**Student:** An impurity with $N=2j+1$ states is supposed to lose its entropy $\ln N$ to the conduction electrons. From which premises does that follow?

**Lecturer:** Put $N_e$ right-moving fermions with linear dispersion and $N\ge2$ flavours on a ring of length $L$, and an impurity with $N$ states at $z=0$. Set $\hbar=v_F=k_B=1$, so that the density of states per flavour and unit length is $\nu=1/(2\pi)$. The Coqblin–Schrieffer Hamiltonian is

$$H=\sum_{q=1}^{N_e}\left[-i\frac{\partial}{\partial z_q}+J\,\delta(z_q)P_{q0}\right]-h\sum_{q=0}^{N_e}m_q .$$

Here $P_{q0}$ exchanges the flavours of electron $q$ and the impurity, particle $0$. The coupling is antiferromagnetic, $0<J<2$. Flavour $a=1,\dots,N$ has $m=j+1-a$, and $h=g\mu_BB\ge0$, with the same $g$ for all particles. The Zeeman term commutes with the rest, so I add it afterwards.

**Student:** The equation is of first order, so the wave function jumps at the impurity. What does the delta function multiply?

**Lecturer:** By convention, the mean of the values $\psi_-$ and $\psi_+$ on the two sides. Integrating across the impurity gives $(1+iJP/2)\psi_+=(1-iJP/2)\psi_-$. With $P^2=1$,

$$\psi_+=e^{i\theta}S(1/c)\,\psi_-,\qquad S(u)=\frac{u-iP}{u-i},\qquad c=\frac{J}{1-J^2/4},$$

where $e^{i\theta}=(1-iJ/2)/(1+iJ/2)$. Give each electron the parameter $\alpha_q=0$ and the impurity $\alpha_0=-1/c$. The Bethe ansatz is a plane wave $\exp(i\sum_qk_qz_q)$ of energy $\sum_qk_q$, with one flavour amplitude for each ordering of the particles. When $q$ passes $q'$, the amplitude is multiplied by $S_{qq'}(\alpha_q-\alpha_{q'})$, and also by $e^{i\theta}$ if $q'=0$.

**Student:** Then two electrons scatter with $S(0)=P$, although they don't interact.

**Lecturer:** Their kinetic operator annihilates any function of $z_q-z_{q'}$, including a step. Choosing $P$ is therefore choosing a basis among degenerate states. It ties the flavours to the order of the positions, so antisymmetrisation produces a Slater determinant and the $k_q$ must be distinct. The choice is consistent because $S(u)S(-u)=1$ and the Yang–Baxter equation

$$S_{12}(u-v)S_{13}(u)S_{23}(v)=S_{23}(v)S_{13}(u)S_{12}(u-v)$$

holds, as multiplying out the permutations shows. Different routes between two orderings then give the same amplitude.

**Student:** You still have to close the ring, and with $N$ flavours that is a matrix problem.

**Lecturer:** Introduce an auxiliary flavour space $*$ and the transfer matrix $t(u)=\mathrm{tr}_*\prod_{q=0}^{N_e}S_{*q}(u-\alpha_q)$. The Yang–Baxter equation makes the $t(u)$ commute. Since $S(0)=P$, the matrix $t(0)$ carries one electron round the ring. Periodicity requires $e^{ik_qL}e^{i\theta}\tau(0)=1$, with $\tau$ an eigenvalue of $t$.

Now use the nested algebraic Bethe ansatz, which holds for this $S(u)$ with arbitrary $\alpha_q$. Start with all particles in flavour $1$ and move $M_1$ of them to higher flavours, each move carrying a rapidity. The amplitudes of the remaining $N-1$ flavours obey an eigenvalue problem of the same form on $M_1$ sites, with these rapidities in place of the $\alpha_q$. Repeating until one flavour is left gives $N-1$ sets $\lambda^r_\beta$. Set $r$ has $M_r$ members, the number of particles with flavour above $r$. The theorem gives

$$\tau(u)=\frac{Q_0(u)}{Q_0(u-i)}\sum_{r=1}^{N}\frac{Q_{r-1}(u-i)\,Q_r(u+i)}{Q_{r-1}(u)\,Q_r(u)},\qquad Q_r(u)=\prod_\beta\left(u-\lambda^r_\beta-\frac{ir}{2}\right),$$

where set $0$ consists of the $\alpha_q$ and $Q_N=1$. Because $Q_0(u-i)t(u)$ is a polynomial, the poles at the zeros of $Q_r$ must cancel between terms $r$ and $r+1$. With $e_n(\lambda)=(\lambda+in/2)/(\lambda-in/2)$, this means

$$\prod_{\beta'\ne\beta}e_2(\lambda^r_\beta-\lambda^r_{\beta'})=\prod_{\beta'}e_1(\lambda^r_\beta-\lambda^{r-1}_{\beta'})\prod_{\beta'}e_1(\lambda^r_\beta-\lambda^{r+1}_{\beta'}).\tag{1}$$

At $u=0$ the zero of $Q_0$ removes all terms but the first, so $e^{ik_qL}=e^{-i\theta}\prod_\beta e_1(\lambda^1_\beta)$.

**Student:** A linear spectrum has no bottom, and the logarithm has many branches. What is the energy?

**Lecturer:** The cutoff is a further premise. I choose the branch on which a rapidity at $-\infty$ carries no kinetic energy, and I bound the distinct integers $n_q$ that number the momenta from below. With $D=N_e/L$, and dropping a constant,

$$E=\frac{2\pi}{L}\sum_qn_q-D\sum_\beta\left(\pi+2\arctan2\lambda^1_\beta\right)+h\sum_{r=1}^{N-1}M_r-jh(N_e+1).$$

The first term is a spinless Fermi gas, the charge sector, which does not contain $J$. The rest is the flavour sector, and $D$ is its cutoff energy.

**Student:** Equation (1) has complex roots. How do you sum over all its solutions?

**Lecturer:** I assume the string hypothesis: for $L\to\infty$ at fixed $D$, the thermodynamics is exhausted by groups of $n$ rapidities with a common real part $\lambda$, spaced by $i$ symmetrically about the real axis. The product of $e_1$ over such a string is $e_n$, so its energy is

$$\epsilon_n^r(\lambda)=nh-\delta_{r1}D\left[\pi+2\arctan(2\lambda/n)\right]=nh-2\pi D\,\delta_{r1}\int_{-\infty}^{\lambda}a_n\,d\lambda',$$

with $a_n=n/[2\pi(\lambda^2+n^2/4)]$. From here on, a product with a kernel means convolution, and I specify kernels by their transforms $\int e^{i\omega\lambda}f\,d\lambda$:

$$a_n=e^{-n|\omega|/2},\qquad s=\frac{1}{2\cosh(\omega/2)},\qquad A_{nn'}=\coth\frac{|\omega|}{2}\left(a_{|n-n'|}-a_{n+n'}\right).$$

Multiply (1) over a string, take the logarithm and differentiate. The phases add up as geometric sums, giving $A$ within a set and $sA$ between neighbouring sets. The densities $\rho_n^r$ of strings and $\bar\rho_n^r$ of holes obey

$$\bar\rho_n^r+(AK\rho)_n^r=\delta_{r1}\,a_n\sigma,\qquad \sigma=N_e\,\delta(\lambda)+\delta(\lambda+1/c).\tag{2}$$

Here $K_{rr'}=\delta_{rr'}-s(\delta_{r,r'+1}+\delta_{r,r'-1})$ acts on $r=1,\dots,N-1$. Call the same tridiagonal matrix $C$ when it acts on $n=1,2,\dots$ Substitution shows that $CA=1$ and $a_n=sA_{1n}$.

Define $\eta=\bar\rho/\rho$, $\phi=\ln(1+\eta)$ and $\bar\phi=\ln(1+1/\eta)$. Counting the arrangements of strings and holes gives the entropy $\mathcal S=\sum_{n,r}\int(\rho\phi+\bar\rho\bar\phi)\,d\lambda$. Minimise $E-T\mathcal S$, using $\delta\bar\rho=-AK\,\delta\rho$ from (2):

$$\phi=\epsilon/T+AK\bar\phi.\tag{3}$$

**Student:** The coupling has vanished from (3). Where is the impurity?

**Lecturer:** In the source $\sigma$. Inserting (2) and (3) into $E-T\mathcal S$ cancels the terms containing $\rho$ and leaves

$$F=-T\sum_n\int(a_n\sigma)\,\bar\phi_n^1\,d\lambda-jh(N_e+1).$$

The row $n=1$ of (3) performs the sum over $n$: $\sum_na_n\bar\phi_n^1=\sum_rG_r(\phi_1^r-\epsilon_1^r/T)$, with $G_r=s(K^{-1})_{1r}$. This kernel solves $G_r=s(G_{r-1}+G_{r+1})$ with $G_0=1$ and $G_N=0$. Writing $\vartheta_r=\pi r/N$,

$$G_r(\omega)=\frac{\sinh[(N-r)\omega/2]}{\sinh(N\omega/2)},\qquad G_r(\lambda)=\frac1N\,\frac{\sin\vartheta_r}{\cosh(2\pi\lambda/N)-\cos\vartheta_r}.$$

Its integral is $(N-r)/N$, and these integrals sum to $j$. The field in $\epsilon_1^r$ therefore cancels $-jh(N_e+1)$, and

$$F=E_0-T\sum_r\int(G_r\sigma)\,\phi_1^r\,d\lambda,\tag{4}$$

with $E_0$ independent of $T$ and $h$. I define $F_{\rm imp}$ as the part of $F-E_0$ that comes from the impurity's term in $\sigma$.

**Student:** I see no exponentially small scale yet.

**Lecturer:** Apply $K^{-1}C$ to (3). The matrix $C$ annihilates $nh$ and turns $a_n$ into $\delta_{n1}s$. With $\bar\phi=\phi-\ln\eta$,

$$d=-\ln\eta+(1-K^{-1}C)\phi,\qquad d_n^r=\delta_{n1}\frac{2\pi D}{T}\int_{-\infty}^{\lambda}G_r\,d\lambda'.\tag{5}$$

The field survives in the large-$n$ condition from (3), $\phi_{n+1}^r-\phi_n^r\to b$, where $b=h/T$.

For $T,h\ll D$, the term $d$ is of order one at large negative $\lambda$, where $G_r\to(2/N)\sin\vartheta_r\,e^{2\pi\lambda/N}$. Put $x=2\pi\lambda/N+\ln(D/T)$. Then $d_n^r=2\delta_{n1}\sin\vartheta_r\,e^x$, so $\eta$ depends on $x$ and $b$, with no separate dependence on $D$ or $T$. The impurity's position $\lambda=-1/c$ becomes $x=\ln(T_0/T)$, with

$$T_0=D\,e^{-2\pi/(Nc)}=D\exp\left(-\frac{1}{N\nu J}+\frac{\pi^2\nu J}{N}\right).\tag{6}$$

For small $\nu J$ this is $D\,e^{-1/(N\nu J)}$. I take the scaling limit $D\to\infty$, $J\to0$ at fixed $T_0$, in which (4) gives

$$F_{\rm imp}=-\frac{T}{2\pi}\sum_r\int\frac{\sin\vartheta_r\;\phi_1^r(x)\,dx}{\cosh[x-\ln(T_0/T)]-\cos\vartheta_r}.\tag{7}$$

**Student:** That requires solving infinitely many nonlinear equations.

**Lecturer:** For the two temperature limits, the end values suffice. I assume that each $\phi_n^r$ is bounded, has an integrable derivative and so tends to constants at both ends, and that the large-$n$ condition holds uniformly in $x$.

At $x\to-\infty$, $d$ vanishes and $s$ acts as $1/2$. Equation (5) becomes $C\phi=K\bar\phi$: the second difference of $\phi$ in $n$ equals that of $\bar\phi$ in $r$, with $\phi_0^r=\bar\phi_n^0=\bar\phi_n^N=0$. Writing $[y]=\sinh(yb/2)$, the solution is

$$1+\eta_n^r=\frac{[n+r][n+N-r]}{[r][N-r]},\qquad 1+\frac1{\eta_n^r}=\frac{[n+r][n+N-r]}{[n][n+N]}.$$

The two forms agree because $[n+r][n+N-r]-[r][N-r]=[n][n+N]$. The logarithm of the common numerator has equal second differences in $n$ and $r$, and each denominator drops out of the relevant difference. The growth with $n$ is $nb$, as required.

At $x\to+\infty$, the divergence of $d$ forces $\eta_1^r\to0$ as $\exp(-d_1^r)$. The remaining rows then obey the same constant equations shifted by one:

$$\eta_n^r(+\infty)=\eta_{n-1}^r(-\infty).\tag{8}$$

**Student:** Then show me the free impurity at high temperature.

**Lecturer:** For $T\gg T_0$ the kernel in (7) sits at $x\to-\infty$ and has weight $(N-r)/N$. The end values are symmetric under $r\to N-r$, so the weight can be replaced by $1/2$, and the sum telescopes:

$$F_{\rm imp}\to-\frac T2\sum_{r=1}^{N-1}\ln\frac{[r+1][N-r+1]}{[r][N-r]}=-T\ln\frac{\sinh(Nh/2T)}{\sinh(h/2T)}.$$

This is the free energy of a free multiplet $j$. At $h=0$ its entropy is $\ln N$.

**Student:** At low temperature the kernel sits where $\phi_1^r$ vanishes. That looks like zero.

**Lecturer:** Its tail gives the leading term. With $y=x-\ln(T_0/T)$,

$$\frac{1}{\cosh y-\cos\vartheta_r}=\frac{2e^y}{1-2e^y\cos\vartheta_r+e^{2y}}.$$

The last denominator is at least $\sin^2\vartheta_r$ and tends to $1$ as $T/T_0\to0$. At fixed $b$, dominated convergence gives

$$F_{\rm imp}\simeq-\frac{T^2}{2\pi T_0}\,I(b),\qquad I(b)=\sum_r\int d_1^r\,\phi_1^r\,dx.\tag{9}$$

**Student:** But $I$ involves the whole function, and you promised that end values suffice.

**Lecturer:** They do. Let a prime mean $d/dx$, and evaluate

$$\sum_r\sum_{n=1}^{p}\int(d'\phi-d\,\phi')_n^r\,dx$$

in two ways. Since $d'=d$, integration by parts gives $2I$. Now insert (5) instead. The operator $1-K^{-1}C$ is symmetric in its indices and even in $x$. Its contributions cancel between the two terms, except for the link $W\phi_{p+1}$ to the first omitted row, where $W=K^{-1}s$. Two pieces remain.

The first comes from $-\ln\eta$. For each $n$ and $r$,

$$\int\left(\phi'\ln\eta-\phi\,\frac{\eta'}{\eta}\right)dx=2\mathcal L(\eta(-\infty))-2\mathcal L(\eta(+\infty)),$$

$$\mathcal L(\eta)=\frac12\int_0^\eta\left[\frac{\ln(1+w)}{w}-\frac{\ln w}{1+w}\right]dw.$$

This is the Rogers dilogarithm at $\eta/(1+\eta)$, so $\mathcal L(\infty)=\pi^2/6$. By (8) the sum over $n$ telescopes to $2\sum_r\mathcal L(\eta_p^r(-\infty))$, which tends to $(N-1)\pi^2/3$ as $p\to\infty$.

The second is the link. For large $p$, put $\phi_{p+1}=\phi_p+b$. The $\phi_p$ part cancels by symmetry, and (8) gives $\int\phi_p'\,dx\to-b$. What is left is $b^2\sum_{r,r'}W_{rr'}(\omega=0)$. The row sums $w_r$ of that matrix solve $2w_r-w_{r-1}-w_{r+1}=1$ with $w_0=w_N=0$. Hence $w_r=r(N-r)/2$, and their total is $N(N^2-1)/12$. Together,

$$I(b)=\frac{\pi^2(N-1)}{6}+\frac{N(N^2-1)}{24}\,b^2.\tag{10}$$

**Student:** That rests on your cutoff and on strings. Can you check it against something known?

**Lecturer:** Against the electrons alone. Each contributes (9) with $D$ in place of $T_0$, because its source lies at $\lambda=0$. The $N_e=DL$ electrons thus give $-LT^2I/(2\pi)$. The charge sector, a single Fermi gas, adds $-\pi^2\nu LT^2/6=-\pi LT^2/12$. The sum is

$$F_{\rm host}=-L\left[\frac{N\pi T^2}{12}+\frac{N(N^2-1)h^2}{48\pi}\right].$$

For $N$ free flavours, the Sommerfeld term is $-N\pi^2\nu LT^2/6$ and the Pauli term is $-\frac12\nu Lh^2\sum_mm^2$, with $\sum_mm^2=N(N^2-1)/12$. Both coefficients agree.

**Student:** Then what does the impurity contribute?

**Lecturer:** For $T,h\ll T_0$, equations (9) and (10) give

$$F_{\rm imp}\simeq-\frac{(N-1)\pi T^2}{12\,T_0}-\frac{N(N^2-1)h^2}{48\pi T_0}.$$

Define $\gamma=-\partial^2F_{\rm imp}/\partial T^2$ and $\chi=-\partial^2F_{\rm imp}/\partial B^2$. Restoring $k_B$, with $T_0$ a temperature,

$$\boxed{\gamma=\frac{(N-1)\pi k_B}{6T_0},\qquad\chi=\frac{N(N^2-1)(g\mu_B)^2}{24\pi k_BT_0}.}$$

The entropy is $\gamma T$ to leading order, so it goes from $\ln N$ at high temperature to $0$ at $T=0$. The susceptibility stays finite: the moment is screened.

**Student:** Both depend on $T_0$, and through it on your cutoff. Does anything not?

**Lecturer:** Their ratio. By (9), the impurity acts like an extra length $1/T_0$ of the flavour sector. That sector carries the whole host susceptibility, but the fraction $(N-1)/N$ of the host specific heat, the remainder belonging to the charge. The Wilson ratio is therefore

$$R=\frac{\chi/\chi_{\rm host}}{\gamma/\gamma_{\rm host}}=\frac{\pi^2k_B^2}{j(j+1)(g\mu_B)^2}\,\frac{\chi}{\gamma}=\frac{N}{N-1}.$$

**Student:** For $N=2$ this had better be the spin-$1/2$ Kondo model.

**Lecturer:** There $P=\frac12+2\,\mathbf S_e\cdot\mathbf S_{\rm imp}$, so the interaction is a Kondo exchange $J_K=2J$ plus a potential $J/2$. One rapidity set remains, $K=1$, and (5) reduces to

$$\ln\eta_n=s(\phi_{n-1}+\phi_{n+1})-2\delta_{n1}e^x.$$

At weak coupling $k_BT_0\simeq D\,e^{-1/(\nu J_K)}$, and the results become $\gamma=\pi k_B/(6T_0)$, $\chi=(g\mu_B)^2/(4\pi k_BT_0)$ and $R=2$.

Take a model impurity with assumed parameters $D$ = 1 eV, $\nu J$ = 0.07 and $g$ = 2. Then $c$ = 0.462, and (6) gives $T_0$ = 13.0 K. The coefficients are $\gamma/k_B$ = 0.0404 K⁻¹ and $\chi/\mu_B$ = 0.0165 T⁻¹.

At $T$ = 0.2 K and $B$ = 0.1 T, we have $T/T_0$ = 0.0154 and $g\mu_BB/(k_BT_0)$ = 0.0104. The leading low-temperature terms give a moment of 0.00165 $\mu_B$, against 0.324 $\mu_B$ for the free spin. The entropy is 0.00808 $k_B$, against the high-temperature value $k_B\ln2$ = 0.693 $k_B$.

On cooling, the free-spin moment grows as $1/T$ and passes the screened value $\chi B$ at $T\simeq\pi T_0$ = 41 K. The plot shows these two limits for the model impurity, with $N=2$, $T_0$ = 13.0 K and $B$ = 0.1 T; the crossover between them would need the full solution of (5). The impurity follows the free curve for $T\gg T_0$, but for $T\ll T_0$ it stays at 0.00165 $\mu_B$, while a free spin would go on to saturate.

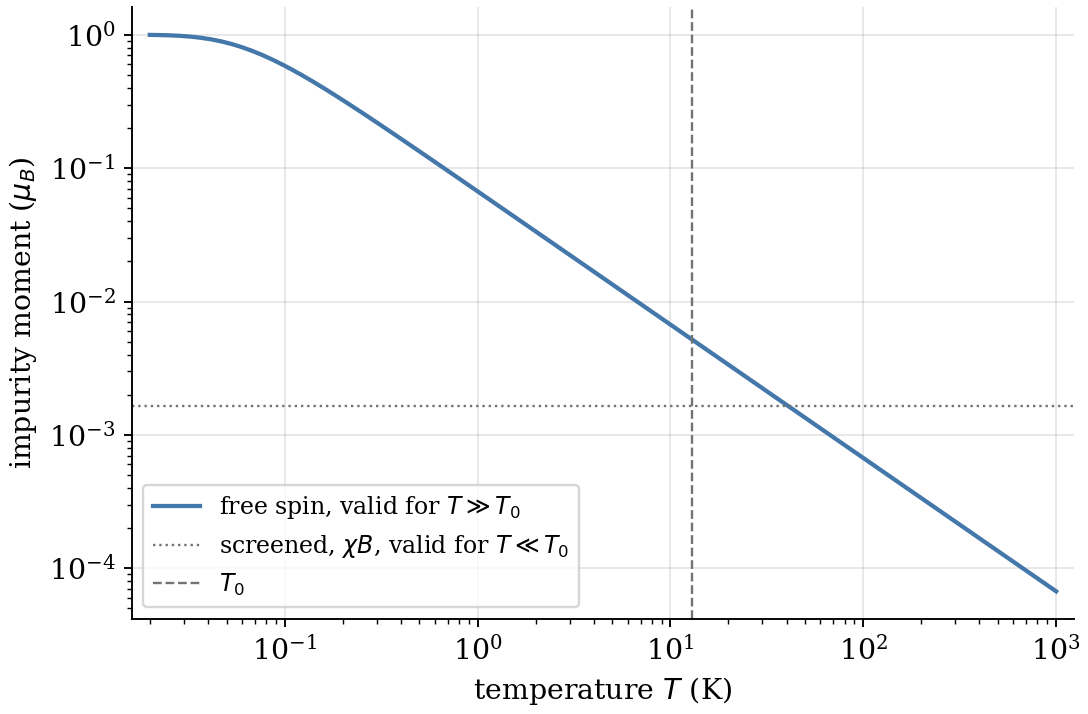

